# Appendix: Response of freely evaporating gallium arsenide to heat, surface kinetics and an arsenic supply

## Premises and the congruent state

Solid GaAs evaporates into vacuum by

$$\mathrm{GaAs(s)} \rightarrow \mathrm{Ga(g)} + \tfrac12\,\mathrm{As_2(g)} .$$

The vapour model contains the ideal gases Ga and As$_2$, and no emitted particle returns. The solid has unit activity, and its surface is in local equilibrium with it. The pressures $p_{\rm Ga}$ and $p_{\rm As_2}$ are those of a gas that would be in equilibrium with this surface. They therefore obey

$$K(T)=p_{\rm Ga}\,p_{\rm As_2}^{1/2},$$

where $K$ carries the unit of pressure to the power 3/2. Species $i$, of molecular mass $m_i$ and evaporation coefficient $\alpha_i$, leaves with the Hertz–Knudsen flux

$$J_i=\frac{\alpha_i p_i}{\sqrt{2\pi m_i k_{\rm B}T}} .$$

Evaporation is congruent when Ga and As atoms leave in equal numbers, $J_{\rm Ga}=2J_{\rm As_2}$. This gives

$$p_{\rm As_2}=\frac{\alpha_{\rm Ga}}{2\alpha_{\rm As_2}}\left(\frac{m_{\rm As_2}}{m_{\rm Ga}}\right)^{1/2}p_{\rm Ga}.$$

Insertion into $K$ and solution for the gallium pressure yield

$$p_{\rm Ga}=K^{2/3}\left(\frac{2\alpha_{\rm As_2}}{\alpha_{\rm Ga}}\right)^{1/3}\left(\frac{m_{\rm Ga}}{m_{\rm As_2}}\right)^{1/6}.$$

For unit coefficients this is

$$p_{\rm Ga}=2^{1/3}K^{2/3}\left(\frac{m_{\rm Ga}}{m_{\rm As_2}}\right)^{1/6},\qquad
p_{\rm As_2}=2^{-2/3}K^{2/3}\left(\frac{m_{\rm As_2}}{m_{\rm Ga}}\right)^{1/3}.$$

A second form shows how the loss responds. The product $J_{\rm Ga}^2J_{\rm As_2}$ contains the pressures as $p_{\rm Ga}^2p_{\rm As_2}=K^2$, so it does not depend on how the surface divides $K$ between the two species. With $J_{\rm Ga}=J$ and $J_{\rm As_2}=J/2$,

$$J^3=\frac{2\,\alpha_{\rm Ga}^2\,\alpha_{\rm As_2}\,K^2}{(2\pi k_{\rm B}T)^{3/2}\,m_{\rm Ga}\,m_{\rm As_2}^{1/2}} .$$

Here $J$ is the number of GaAs formula units lost per area and time.

## The congruent limit

Let $p_{\rm L}(T)$ be the Ga pressure over GaAs that coexists with Ga-rich liquid. The liquid-free congruent state requires $p_{\rm Ga}<p_{\rm L}$. At the congruent limit $T_{\rm c}$ the two pressures are equal.

The model takes a constant reaction enthalpy $\Delta H$, so that $K\propto\exp(-\Delta H/RT)$, and a constant effective enthalpy $H_{\rm L}$, so that $p_{\rm L}\propto\exp(-H_{\rm L}/RT)$. For unit coefficients and no arsenic supply,

$$r(T)\equiv\frac{p_{\rm L}}{p_{\rm Ga}}=\exp\left[\frac{D}{R}\left(\frac1T-\frac1{T_{\rm c}}\right)\right],\qquad D=\tfrac23\Delta H-H_{\rm L}.$$

With $D>0$ the liquid-free range lies below $T_{\rm c}$. If a change multiplies $p_{\rm Ga}$ by a temperature-independent factor $g$, the new limit satisfies $r(T_{\rm c}')=g$, or

$$\frac1{T_{\rm c}'}=\frac1{T_{\rm c}}+\frac{R\ln g}{D}.$$

A higher gallium pressure lowers the limit, and a lower one raises it.

## Question

A GaAs surface evaporates freely at 850 K with unit coefficients. The assumed model parameters are $K^{2/3}=$ 5.0 × 10⁻⁶ Pa at this temperature, $\Delta H=$ 450 kJ/mol, $H_{\rm L}=$ 260 kJ/mol and $T_{\rm c}=$ 900 K. The atomic masses are 69.723 amu for Ga and 74.922 amu for As.

The reference state then has $p_{\rm Ga}=$ 5.55 × 10⁻⁶ Pa and $p_{\rm As_2}=$ 4.06 × 10⁻⁶ Pa. It loses $J_0=$ 6.00 × 10¹² formula units per cm² and second. Its margin is $r=$ 1.37.

Four changes are made, each from the reference state:

1. The temperature is raised to 870 K.
2. The evaporation coefficient of As$_2$ is halved.
3. The evaporation coefficient of Ga is halved.
4. An As$_2$ beam strikes the surface with a flux equal to the As$_2$ flux that the reference surface emits.

In which direction, and by how much, do the pressures, the steady loss and the congruent limit respond?

## Change 1: a higher temperature

**Reasoning.** Dissociation takes up heat, so $K$ and the loss rise. At a fixed As$_2$ pressure, $p_{\rm Ga}$ would follow $K$ itself. In free evaporation both pressures must rise by the same factor to keep the atomic losses equal, so each follows $K^{2/3}$. The flux contains a further factor $T^{-1/2}$, and its apparent activation energy is

$$E_J=RT^2\,\frac{d\ln J}{dT}=\tfrac23\Delta H-\tfrac12RT .$$

At the reference temperature $E_J$ is 296 kJ/mol. If $E_J/RT^2$ is held at its initial value over the step of 20 K, the loss grows by a factor of 2.68. This estimate is too high, because $E_J$ falls and $T^2$ grows during the step.

**Calculation.** From $T_0$ to $T_1$ the factors are

$$\frac{p_i(T_1)}{p_i(T_0)}=\exp\left[\frac{2\Delta H}{3R}\left(\frac1{T_0}-\frac1{T_1}\right)\right],\qquad
\frac{J(T_1)}{J_0}=\frac{p_i(T_1)}{p_i(T_0)}\sqrt{\frac{T_0}{T_1}} .$$

Both pressures rise by a factor of 2.65, and the loss rises by a factor of 2.62. The limit stays at 900 K, since neither $p_{\rm L}(T)$ nor the congruent pressure curve has been altered. The distance to it shrinks from 50 K to 30 K.

## Change 2: slower release of As$_2$

**Reasoning.** At first the surface emits half as much As$_2$ and as much Ga as before. It becomes richer in arsenic. The As$_2$ pressure rises and, at fixed $K$, the Ga pressure falls until the atomic losses are equal again. The final loss is below $J_0$ because $p_{\rm Ga}$ has fallen at an unchanged Ga coefficient. It is above $J_0/2$ because $p_{\rm As_2}$ has risen while its coefficient was halved. The limit moves up, since $p_{\rm Ga}$ is lower.

**Calculation.** The coefficient $\alpha_{\rm As_2}$ enters $J^3$ to the first power. Hence

$$\frac{J}{J_0}=\frac{p_{\rm Ga}}{p_{\rm Ga,0}}=2^{-1/3},\qquad
\frac{p_{\rm As_2}}{p_{\rm As_2,0}}=2^{2/3}.$$

The loss and the Ga pressure fall to 0.794 of their reference values, and the As$_2$ pressure rises by a factor of 1.59. With $g=2^{-1/3}$ the limit rises to 941 K. Slower release of arsenic thus widens the liquid-free range.

## Change 3: slower release of Ga

**Reasoning.** The surface now retains gallium. The Ga pressure rises, the As$_2$ pressure falls, and the limit moves down. The loss falls again, because the As$_2$ flux, with its coefficient unchanged, follows the lower As$_2$ pressure. The fall is larger than in change 2: two Ga atoms leave for each As$_2$ molecule, and $\alpha_{\rm Ga}$ enters $J^3$ squared.

**Calculation.** The factors are

$$\frac{p_{\rm Ga}}{p_{\rm Ga,0}}=2^{1/3},\qquad
\frac{J}{J_0}=\frac{p_{\rm As_2}}{p_{\rm As_2,0}}=2^{-2/3}.$$

The Ga pressure rises by a factor of 1.26, while the loss falls to 0.630 of its reference value. A falling loss therefore goes together with a rising Ga pressure. The limit drops to 863 K. The surface at 850 K remains below it, but a surface with the halved Ga coefficient at 870 K would lie above it. Changes 1 and 3 are each compatible with liquid-free evaporation in this model; their combination is not.

## Change 4: an As$_2$ beam

**Reasoning.** The beam replaces as many As$_2$ molecules as the reference surface emits, which might suggest that evaporation stops. It cannot stop: zero Ga loss would require $p_{\rm Ga}=0$, and at finite $K$ this would require an infinite As$_2$ pressure. The surface instead becomes richer in arsenic, and the larger As$_2$ emission exceeds the supply.

To bound the size, let all incident As$_2$ enter the surface, in accord with its unit coefficient. Let $f$ be the incident flux divided by the reference As$_2$ emission, $y=p_{\rm Ga}/p_{\rm Ga,0}$ and $x=p_{\rm As_2}/p_{\rm As_2,0}$. Equal net atomic losses and fixed $K$ require

$$y=x-f,\qquad y^2x=1,$$

and therefore

$$y^2(y+f)=1,\qquad f=y^{-2}-y .$$

At $y=1$ the slope is $df/dy=-3$, so a weak beam gives $y\approx1-f/3$. The function $f(y)$ is decreasing and convex, and so is its inverse $y(f)$, which therefore lies above this tangent. For $f=1$ it follows that $y>2/3$. Put into $y^2=1/(y+1)$, this bound gives $y<\sqrt{3/5}$. The net loss must lie between 0.667 and 0.775 of $J_0$.

**Calculation.** For $f=1$ the positive root of $y^3+y^2=1$ is $y=$ 0.755. The Ga pressure and the net loss fall to this fraction, and the As$_2$ pressure rises by a factor of $y^{-2}=$ 1.75. The incident flux is 3.00 × 10¹² molecules per cm² and second.

For the limit, this flux is held constant while the temperature rises. The reference emission grows, so the relative supply falls as $f(T)=J_0(T_0)/J_0(T)$, where $J_0(T)$ is the loss without a beam. At the new limit $y=r(T)$, and thus

$$r(T)^2\,[\,r(T)+f(T)\,]=1 .$$

The solution is 904 K. The limit rises, but by less than in change 2, where the reduction of $p_{\rm Ga}$ keeps its full factor at every temperature.

The Ga pressure, divided by its value at the same temperature for unit coefficients and no beam, is plotted against temperature for $\Delta H=$ 450 kJ/mol, $H_{\rm L}=$ 260 kJ/mol, $T_{\rm c}=$ 900 K and a constant incident flux of 3.00 × 10¹² As$_2$ molecules per cm² and second. Each state is free of liquid where it lies below the falling curve $r(T)$, and its crossing with that curve is its congruent limit. The beam curve climbs towards the line for no beam and so meets $r(T)$ only slightly above $T_{\rm c}$, while the lines for the halved coefficients keep their distance and cross it much farther away.

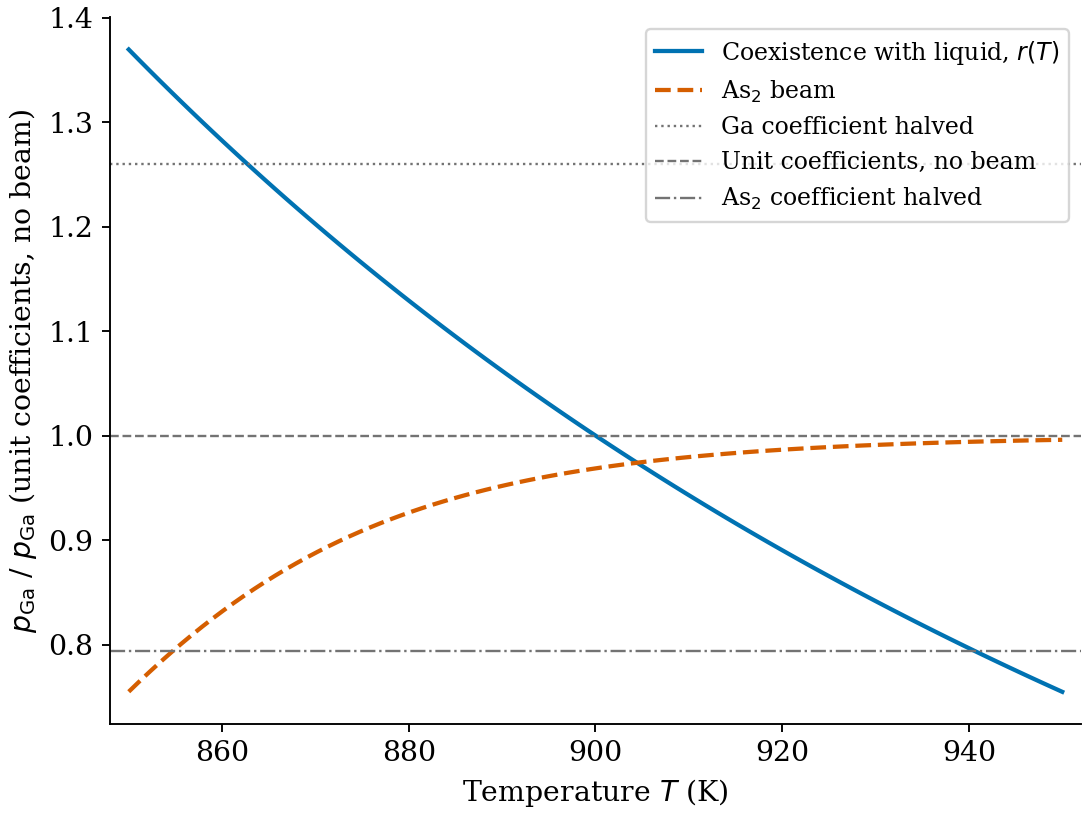

## Summary of the responses

The first three numerical columns give values relative to the reference state. The loss for the beam is the net loss.

| Change | Ga pressure | As$_2$ pressure | Loss | Congruent limit (K) |
|---|---:|---:|---:|---:|
| Higher temperature | 2.65 | 2.65 | 2.62 | 900 |
| As$_2$ coefficient halved | 0.794 | 1.59 | 0.794 | 941 |
| Ga coefficient halved | 1.26 | 0.630 | 0.630 | 863 |
| As$_2$ beam | 0.755 | 1.75 | 0.755 | 904 |

The three isothermal changes all reduce the loss, yet they do not move the limit in the same direction. The sign of its shift follows from the Ga pressure: the limit rises when arsenic is retained or supplied, and falls when gallium is retained.